\section*{Charging a gate capacitor through a noisy line: what does doubling one parameter do?}

\textbf{Question.} I model a gate-oxide capacitor charged through a metal line. The capacitance $C$ is an assumed 1 fF and the line resistance $R$ an assumed 10000 $\Omega$. At $T=$ 300 K the source voltage rises linearly from zero to $V_0=$ 5 mV in a time $\tau=$ 20 ps. Thermal noise in the line makes the work differ from run to run, and in some runs it lies below the free-energy change $\Delta F$. Suppose I double $T$, $V_0$, $\tau$, $R$ or $C$, one at a time. What happens to the mean dissipated work and to the fraction of runs below $\Delta F$? And do those runs break the second law?

\section*{Answer}

Doubling $T$ leaves the mean dissipated work alone but makes runs below $\Delta F$ more frequent. Doubling $\tau$ lowers the dissipation and also makes them more frequent. Doubling $V_0$, $R$ or $C$ does the opposite. None of this breaks the second law, which constrains the mean.

\subsection*{Conventions and the general result}

Let $q$ be the capacitor charge and $\beta=1/(k_BT)$. I include the source in the energy, so the work is the one done by changing $V$:
\begin{equation}
H=\frac{q^2}{2C}-qV,\qquad W=-\int_0^{V_0}q\,dV,\qquad \Delta F=-\frac{CV_0^2}{2}.
\end{equation}
The premises are constant $R$ and $C$, classical white thermal noise, and a start in equilibrium at $V=0$. The Jarzynski equality then reads
\begin{equation}
\left\langle e^{-\beta (W-\Delta F)}\right\rangle=1 .
\end{equation}
It has three consequences.

\begin{itemize}
\item By Jensen's inequality, $W_{\rm diss}=\langle W\rangle-\Delta F\ge 0$.
\item In runs with $W\le\Delta F-\zeta$, where $\zeta\ge0$, the averaged exponential is at least $e^{\beta\zeta}$. Its mean is one, so
\begin{equation}
P(W\le\Delta F-\zeta)\le e^{-\beta\zeta}.
\end{equation}
\item Expanding the logarithm in cumulants, with variance $\sigma^2$ and third cumulant $\kappa_3$, gives
\begin{equation}
\Delta F=\langle W\rangle-\frac{\beta\sigma^2}{2}+\frac{\beta^2\kappa_3}{6}-\dots
\end{equation}
\end{itemize}

The circuit equation $R\dot q=V-q/C+\xi$ is linear and its noise $\xi$ is Gaussian. So $W$ is Gaussian, its cumulants beyond the second vanish, and
\begin{equation}
W_{\rm diss}=\frac{\beta\sigma^2}{2},\qquad
P(W\le\Delta F)=\frac12\,{\rm erfc}\!\left(\frac{\sqrt{\beta W_{\rm diss}}}{2}\right).
\end{equation}
The fraction below $\Delta F$ therefore falls as $\beta W_{\rm diss}$ grows.

\subsection*{Prediction by reasoning}

Since $\Delta F=-\int_0^{V_0} CV\,dV$, the dissipated work measures how far the mean charge lags behind its equilibrium value:
\begin{equation}
W_{\rm diss}=\int_0^{V_0}\left(CV-\langle q\rangle\right)dV .
\end{equation}

\begin{itemize}
\item \textbf{Double $T$.} The equation for $\langle q\rangle$ contains no temperature, so $W_{\rm diss}$ stays put. The spread $\sigma=\sqrt{2k_BT\,W_{\rm diss}}$ grows by $\sqrt2$, and more runs fall below $\Delta F$.
\item \textbf{Double $V_0$.} The lag and the voltage range both double, so $W_{\rm diss}$ quadruples. Fewer runs fall below.
\item \textbf{Double $\tau$.} The charge has more time to follow. $W_{\rm diss}$ drops and more runs fall below.
\item \textbf{Double $R$.} The charge responds more slowly. $W_{\rm diss}$ rises and fewer runs fall below.
\item \textbf{Double $C$.} The response slows just as for $R$, and twice the charge is needed as well. The factor by which $W_{\rm diss}$ grows is twice that for $R$, and fewer runs fall below.
\end{itemize}

\subsection*{Prediction by calculation}

The charge fluctuations have covariance $Ck_BT\,e^{-|t-t'|/(RC)}$. Integrating it twice over the ramp, with weight $(V_0/\tau)^2$, gives $\sigma^2$. With $s=\tau/(RC)$,
\begin{equation}
\sigma^2=2k_BT\,CV_0^2\,g(s),\qquad
g(s)=\int_0^1(1-x)e^{-sx}dx=\frac{s-1+e^{-s}}{s^2},
\end{equation}
and hence
\begin{equation}
W_{\rm diss}=CV_0^2\,g(s).
\end{equation}
The integral shows that $g$ falls with $s$, while $s\,g(s)=1-\int_0^1e^{-sx}dx$ rises. Doubling $\tau$ therefore multiplies $W_{\rm diss}$ by a factor between $1/2$ and 1. For $R$ the factor lies between 1 and 2, and for $C$ between 2 and 4.

Here $s=$ 2, and the model gives:

\begin{center}
\begin{tabular}{lcccc}
Change & $W_{\rm diss}$ (meV) & Factor & $\sigma$ (meV) & $P(W\le\Delta F)$\\
\hline
none & 44.3 & 1 & 47.9 & 0.177\\
$2T$ & 44.3 & 1 & 67.7 & 0.256\\
$2V_0$ & 177 & 4 & 95.7 & 0.0321\\
$2\tau$ & 29.4 & 0.665 & 39.0 & 0.225\\
$2R$ & 57.4 & 1.30 & 54.5 & 0.146\\
$2C$ & 115 & 2.59 & 77.0 & 0.0681\\
\end{tabular}
\end{center}

Each row uses its own $\Delta F$, which changes with $V_0$ and $C$. The signs agree with the reasoning.

Raising $T$ or $\tau$ makes runs below $\Delta F$ more frequent, whereas raising $R$, $C$ or $V_0$ makes them rarer. The figure shows their fraction as one parameter at a time is multiplied by the factor on the axis, while the other four keep their original values among $T=$ 300 K, $\tau=$ 20 ps, $R=$ 10000 $\Omega$, $C=$ 1 fF and $V_0=$ 5 mV. All curves start from the common value 0.177, and $V_0$ gives the steepest fall.

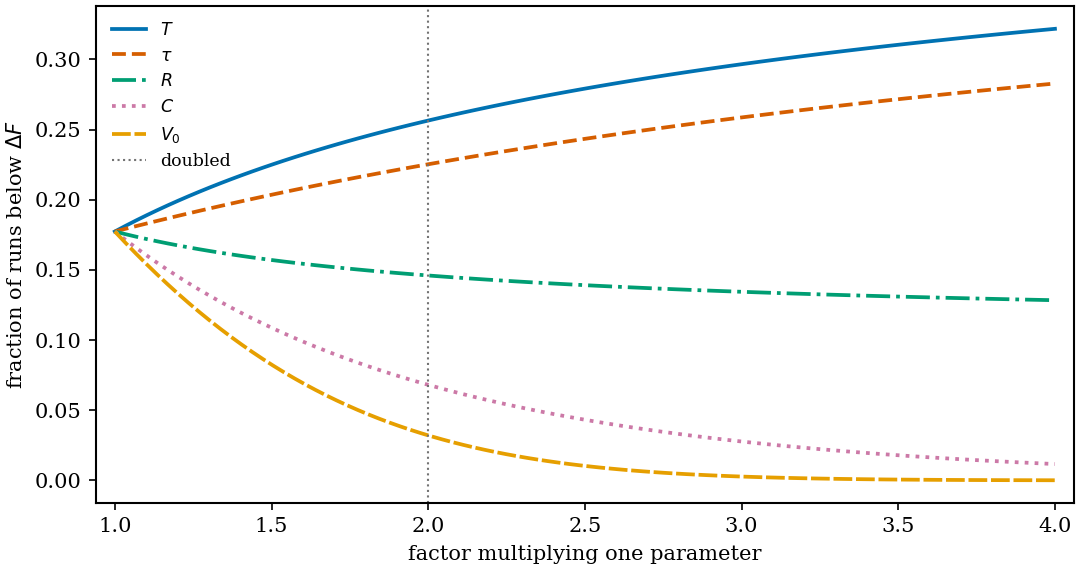

\subsection*{What happens to the bound?}

Take a shortfall of at least $\zeta=$ 50 meV. The bound $e^{-\beta\zeta}$ is 0.145 at the original temperature and 0.380 at twice that temperature. Doubling $V_0$, $\tau$, $R$ or $C$ leaves it unchanged, because it contains $T$ and $\zeta$ alone. The actual probabilities in the two cases are 0.0244 and 0.0818, both below their bounds. Individual runs may thus fall short of $\Delta F$, while $\langle W\rangle$ stays above it in every row.